# Why a clamped crystal pushes back when heated

**Student:** The thermal stress law looks obvious to me. Subtract the thermal strain, multiply by the stiffness, done. Why bring in a free energy?

**Lecturer:** Because "subtract, then multiply" is the claim to be proved. The free energy proves it, says which stiffness is meant, and ties the result to entropy. Here are the premises.

- The strain $\varepsilon_{ij}$ is small and symmetric. Stress $\sigma_{ij}$ is positive in tension. Repeated indices are summed from 1 to 3.
- The reference state has temperature $T_0$, zero strain and zero stress. I write $\Delta T=T-T_0$.
- The solid responds reversibly, and its Helmholtz free energy $F(\varepsilon,T)$ per unit reference volume is twice continuously differentiable.
- The isothermal stiffness is positive definite: $\varepsilon_{ij}C^T_{ijkl}\varepsilon_{kl}>0$ for every nonzero strain.

In derivatives of $F$, the nine $\varepsilon_{ij}$ count as independent variables, with $F$ written symmetrically in $ij$ and $ji$.

## From work to stress

**Student:** Where does stress enter $F$?

**Lecturer:** Through the work. Take a uniformly strained body of volume $V$ without body forces. Its surface tractions are $\sigma_{ij}n_j$. For a displacement increment $du_i$ that changes the strain uniformly, the divergence theorem and equilibrium, $\partial_j\sigma_{ij}=0$, give

$$\oint\sigma_{ij}n_j\,du_i\,dS=\int\sigma_{ij}\,\partial_j du_i\,dV=V\sigma_{ij}\,d\varepsilon_{ij}.$$

The last step uses the symmetry of $\sigma_{ij}$. With internal energy $u$ and entropy $s$ per unit volume, a reversible change obeys $du=T\,ds+\sigma_{ij}d\varepsilon_{ij}$. Since $F=u-Ts$,

$$dF=\sigma_{ij}\,d\varepsilon_{ij}-s\,dT,$$

$$\sigma_{ij}=\left(\frac{\partial F}{\partial\varepsilon_{ij}}\right)_T,\qquad s=-\left(\frac{\partial F}{\partial T}\right)_\varepsilon .$$

## The expansion

**Student:** Then expand $F$. But you will choose the coefficients to get the answer you want.

**Lecturer:** I name the second derivatives at the reference state, nothing more:

$$C^T_{ijkl}=\frac{\partial^2F}{\partial\varepsilon_{ij}\partial\varepsilon_{kl}},\qquad \beta_{ij}=-\frac{\partial^2F}{\partial\varepsilon_{ij}\partial T},\qquad \frac{c_\varepsilon}{T_0}=-\frac{\partial^2F}{\partial T^2}.$$

The last one is $(\partial s/\partial T)_\varepsilon$, so $c_\varepsilon$ is the heat capacity per unit volume at fixed strain. To second order,

$$F=F_0-s_0\Delta T+\tfrac12C^T_{ijkl}\varepsilon_{ij}\varepsilon_{kl}-\beta_{ij}\varepsilon_{ij}\Delta T-\frac{c_\varepsilon}{2T_0}(\Delta T)^2 .$$

**Student:** You lost the term linear in strain.

**Lecturer:** Its coefficient is the stress in the reference state, which is zero by premise. Now differentiate with respect to $\varepsilon_{ij}$. The quadratic term yields two equal contributions, because $C^T_{ijkl}=C^T_{klij}$, and they cancel the factor $\tfrac12$:

$$\sigma_{ij}=C^T_{ijkl}\varepsilon_{kl}-\beta_{ij}\Delta T. \tag{1}$$

Differentiating with respect to temperature gives

$$s=s_0+\beta_{ij}\varepsilon_{ij}+\frac{c_\varepsilon}{T_0}\Delta T. \tag{2}$$

**Student:** So the same $\beta_{ij}$ sits in both equations. Coincidence?

**Lecturer:** No, it is the equality of mixed derivatives of $F$. That is the Maxwell relation:

$$\beta_{ij}=-\left(\frac{\partial\sigma_{ij}}{\partial T}\right)_\varepsilon=\left(\frac{\partial s}{\partial\varepsilon_{ij}}\right)_T. \tag{3}$$

A positive $\beta_{11}$ therefore means two things. Heating at fixed strain makes $\sigma_{11}$ more compressive, and stretching along axis 1 at fixed temperature, with the other strain components held fixed, raises the entropy.

## Where thermal expansion comes in

**Student:** I still see no expansion coefficient.

**Lecturer:** Let the body expand freely. The expansion tensor is defined at zero stress, $\alpha_{ij}=(\partial\varepsilon_{ij}/\partial T)_\sigma$. Positive definiteness makes $C^T$ invertible on symmetric strains, so near the reference state each temperature has one nearby stress-free strain $\varepsilon_{ij}(T)$. Along that path $\sigma_{ij}(\varepsilon(T),T)=0$. The chain rule gives

$$0=\left(\frac{\partial\sigma_{ij}}{\partial\varepsilon_{kl}}\right)_T\frac{d\varepsilon_{kl}}{dT}+\left(\frac{\partial\sigma_{ij}}{\partial T}\right)_\varepsilon .$$

At the reference state this reads $0=C^T_{ijkl}\alpha_{kl}-\beta_{ij}$, hence

$$\beta_{ij}=C^T_{ijkl}\alpha_{kl}. \tag{4}$$

**Student:** You truncated $F$ at second order. Isn't (4) just as truncated?

**Lecturer:** The chain rule used the full function $\sigma_{ij}(\varepsilon,T)$, so (4) relates derivatives at the reference state without truncation. The truncation enters through (1). Put (4) into (1), and you have the Duhamel–Neumann law:

$$\boxed{\sigma_{ij}=C^T_{ijkl}\left(\varepsilon_{kl}-\alpha_{kl}\Delta T\right)} \tag{5}$$

**Student:** That is my "subtract, then multiply".

**Lecturer:** Now with a proof, and with a superscript $T$ on the stiffness.

## Does the superscript matter?

**Student:** A stiffness is a stiffness.

**Lecturer:** Deform the body without heat exchange, reversibly, so that $s=s_0$. With $c_\varepsilon>0$, equation (2) gives $\Delta T=-T_0\beta_{kl}\varepsilon_{kl}/c_\varepsilon$. Insert this into (1):

$$\sigma_{ij}=\left(C^T_{ijkl}+\frac{T_0}{c_\varepsilon}\beta_{ij}\beta_{kl}\right)\varepsilon_{kl}.$$

The bracket is the adiabatic stiffness. It differs from $C^T$ whenever $\beta$ is nonzero. Equation (4) needs $C^T$, because its strain derivative is taken at constant temperature.

## The isotropic case

**Student:** For an isotropic solid I would guess a thermal stress of $2\mu\alpha\Delta T$, since shear terms carry $2\mu$.

**Lecturer:** Do the contraction. Isotropy requires $\alpha_{kl}=\alpha\delta_{kl}$ and

$$C^T_{ijkl}=\lambda\delta_{ij}\delta_{kl}+\mu(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}),$$

with isothermal Lamé constants. Since $\delta_{kk}=3$,

$$\beta_{ij}=\lambda\delta_{ij}(3\alpha)+\mu(\alpha\delta_{ij}+\alpha\delta_{ij})=(3\lambda+2\mu)\alpha\,\delta_{ij}.$$

Your guess misses the $3\lambda$: expansion along all three axes contributes to each normal stress. The law becomes

$$\sigma_{ij}=\lambda\varepsilon_{kk}\delta_{ij}+2\mu\varepsilon_{ij}-(3\lambda+2\mu)\alpha\,\Delta T\,\delta_{ij}.$$

## A hexagonal crystal

**Student:** Zinc is hexagonal. How many components of $\beta$ do I need?

**Lecturer:** Two. Put axis 3 along the sixfold axis. By Neumann's principle, $\alpha$ and $\beta$ are unchanged by the rotations of the point group. Three successive sixfold rotations reverse axes 1 and 2, so the 13 and 23 components change sign and must vanish. Call the remaining in-plane block $A$. A rotation by $\pi/3$ is $\cos(\pi/3)\,I+\sin(\pi/3)\,J$, and $A$ must commute with it, hence with $J$:

$$A=\begin{pmatrix}p&q\\q&r\end{pmatrix},\quad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\quad AJ-JA=\begin{pmatrix}2q&r-p\\r-p&-2q\end{pmatrix}=0.$$

So $q=0$ and $p=r$. Both tensors are diagonal, with equal 11 and 22 components.

In Voigt notation the hexagonal stiffness has $C_{1111}=C_{2222}=C_{11}$, $C_{1122}=C_{12}$, $C_{1133}=C_{2233}=C_{13}$ and $C_{3333}=C_{33}$. Equation (4) then gives

$$\beta_{11}=(C_{11}+C_{12})\alpha_{11}+C_{13}\alpha_{33}, \tag{6}$$

$$\beta_{33}=2C_{13}\alpha_{11}+C_{33}\alpha_{33}. \tag{7}$$

**Student:** No $C_{44}$?

**Lecturer:** It multiplies shear strains, and $\alpha$ has none in these axes.

## Numbers: an encased zinc line

**Student:** Give me a case where the stress is real.

**Lecturer:** Take a model metal line, a single crystal of zinc with its sixfold axis along the line. It is bonded on all its faces to a rigid dielectric that does not deform. It is stress-free at 293 K and is heated uniformly by 10 K, staying elastic.

**Student:** The faces are fixed. Why should the inside have zero strain?

**Lecturer:** Multiply the stress by the strain and integrate. Equilibrium and $u_i=0$ on the surface give $\int\sigma_{ij}\varepsilon_{ij}\,dV=0$. The thermal part of this integral is proportional to $\beta_{ij}\int\varepsilon_{ij}\,dV=\beta_{ij}\oint u_in_j\,dS=0$. What remains is $\int\varepsilon_{ij}C^T_{ijkl}\varepsilon_{kl}\,dV=0$, and positive definiteness forces $\varepsilon_{ij}=0$ everywhere. So $\sigma_{ij}=-\beta_{ij}\Delta T$.

The room-temperature constants compiled by Blaschke are $C_{11}$ = 163.68 GPa, $C_{12}$ = 36.4 GPa, $C_{13}$ = 53 GPa, $C_{33}$ = 63.47 GPa and $C_{44}$ = 38.79 GPa. The compilation entry does not say whether they are isothermal. The model assumes that they are, and that they hold at the reference temperature. With $C_{66}=(C_{11}-C_{12})/2$, the smallest eigenvalue of their Voigt matrix is 30.4 GPa. It is positive, as the stability premise demands.

**Student:** And the two expansion coefficients?

**Lecturer:** Kaye and Laby Online (NPL) lists a polycrystal mean of $\bar\alpha$ = 30.2 ppm/K at 293 K. The model reads it as one third of the trace, $\bar\alpha=(2\alpha_{11}+\alpha_{33})/3$. One more datum is needed, so I assume $\alpha_{33}$ = 60 ppm/K. Then

$$\alpha_{11}=\frac{3\bar\alpha-\alpha_{33}}{2},$$

which is 15.3 ppm/K.

**Student:** The crystal wants to expand more along axis 3. The larger stress must be there.

**Lecturer:** Compute before betting. All entries are in MPa/K:

| Component | Part from $\alpha_{11}$ | Part from $\alpha_{33}$ | Sum |
|---|---:|---:|---:|
| $\beta_{11}$ | 3.06 | 3.18 | 6.24 |
| $\beta_{33}$ | 1.62 | 3.81 | 5.43 |

**Student:** So $\beta_{11}$ wins. Is that your assumed $\alpha_{33}$ talking?

**Lecturer:** Subtract (7) from (6):

$$\beta_{11}-\beta_{33}=(C_{11}+C_{12}-2C_{13})\alpha_{11}-(C_{33}-C_{13})\alpha_{33}.$$

Here $C_{33}>C_{13}$ and $\alpha_{11}>0$, so $\beta_{11}$ is larger as long as

$$\frac{\alpha_{33}}{\alpha_{11}}<\frac{C_{11}+C_{12}-2C_{13}}{C_{33}-C_{13}}.$$

The right side is 8.99, while the model's ratio is 3.92. The order of the two components survives any change of $\alpha_{33}$ that keeps $\alpha_{11}$ positive and respects this bound.

$\alpha_{33}$ is varied in the plot of $\beta_{11}$ and $\beta_{33}$, with the stiffnesses and the mean $\bar\alpha$ = 30.2 ppm/K held fixed, so that $\alpha_{11}$ falls as $\alpha_{33}$ rises. The coefficient $\beta_{11}$ falls while $\beta_{33}$ rises slightly, and they cross at $\alpha_{33}$ = 74.1 ppm/K, above the assumed value.

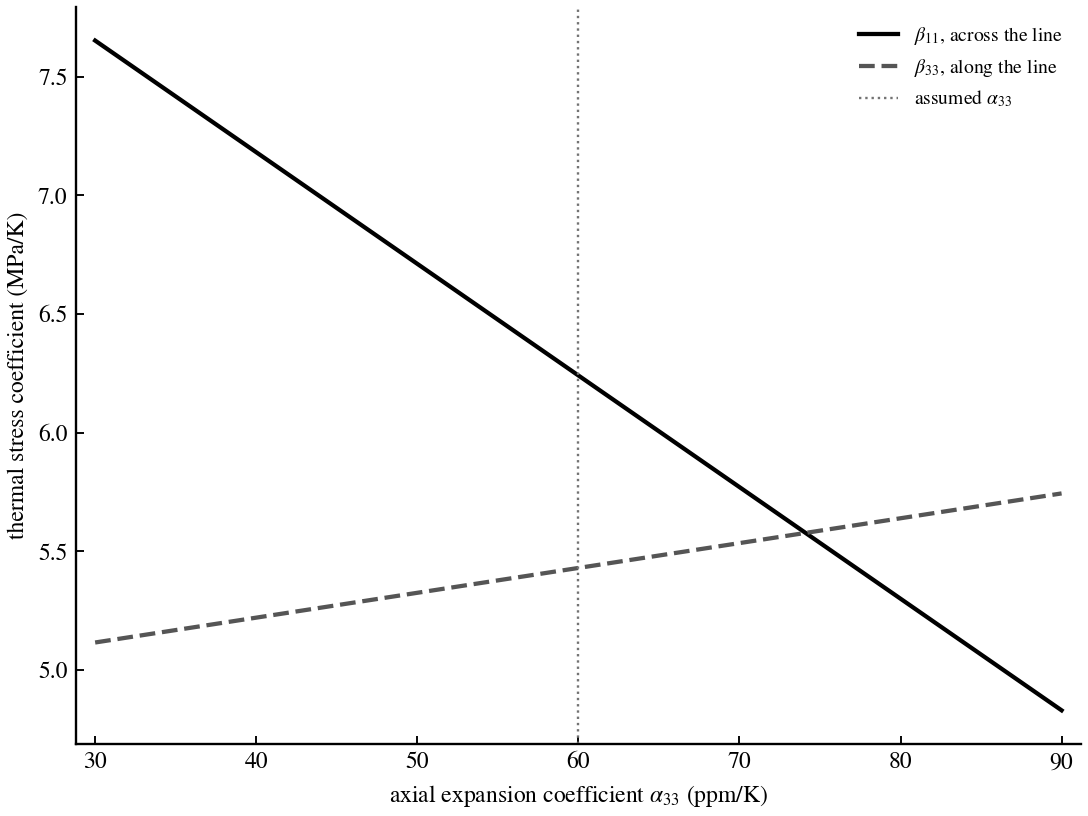

For the heated line,

- across the line, $\sigma_{11}=\sigma_{22}$ = −62.4 MPa;
- along the line, $\sigma_{33}$ = −54.3 MPa.

Both are compressive. They are results of the model, since they rest on the assumed $\alpha_{33}$.

**Student:** And if I strip off the dielectric at the raised temperature?

**Lecturer:** Then the stress is zero, and (5) returns the free strains: $\varepsilon_{11}=\varepsilon_{22}$ = 1.53 × 10⁻⁴ and $\varepsilon_{33}$ = 6.00 × 10⁻⁴. The line lengthens by the larger strain, yet while encased it carried the larger stress across its width.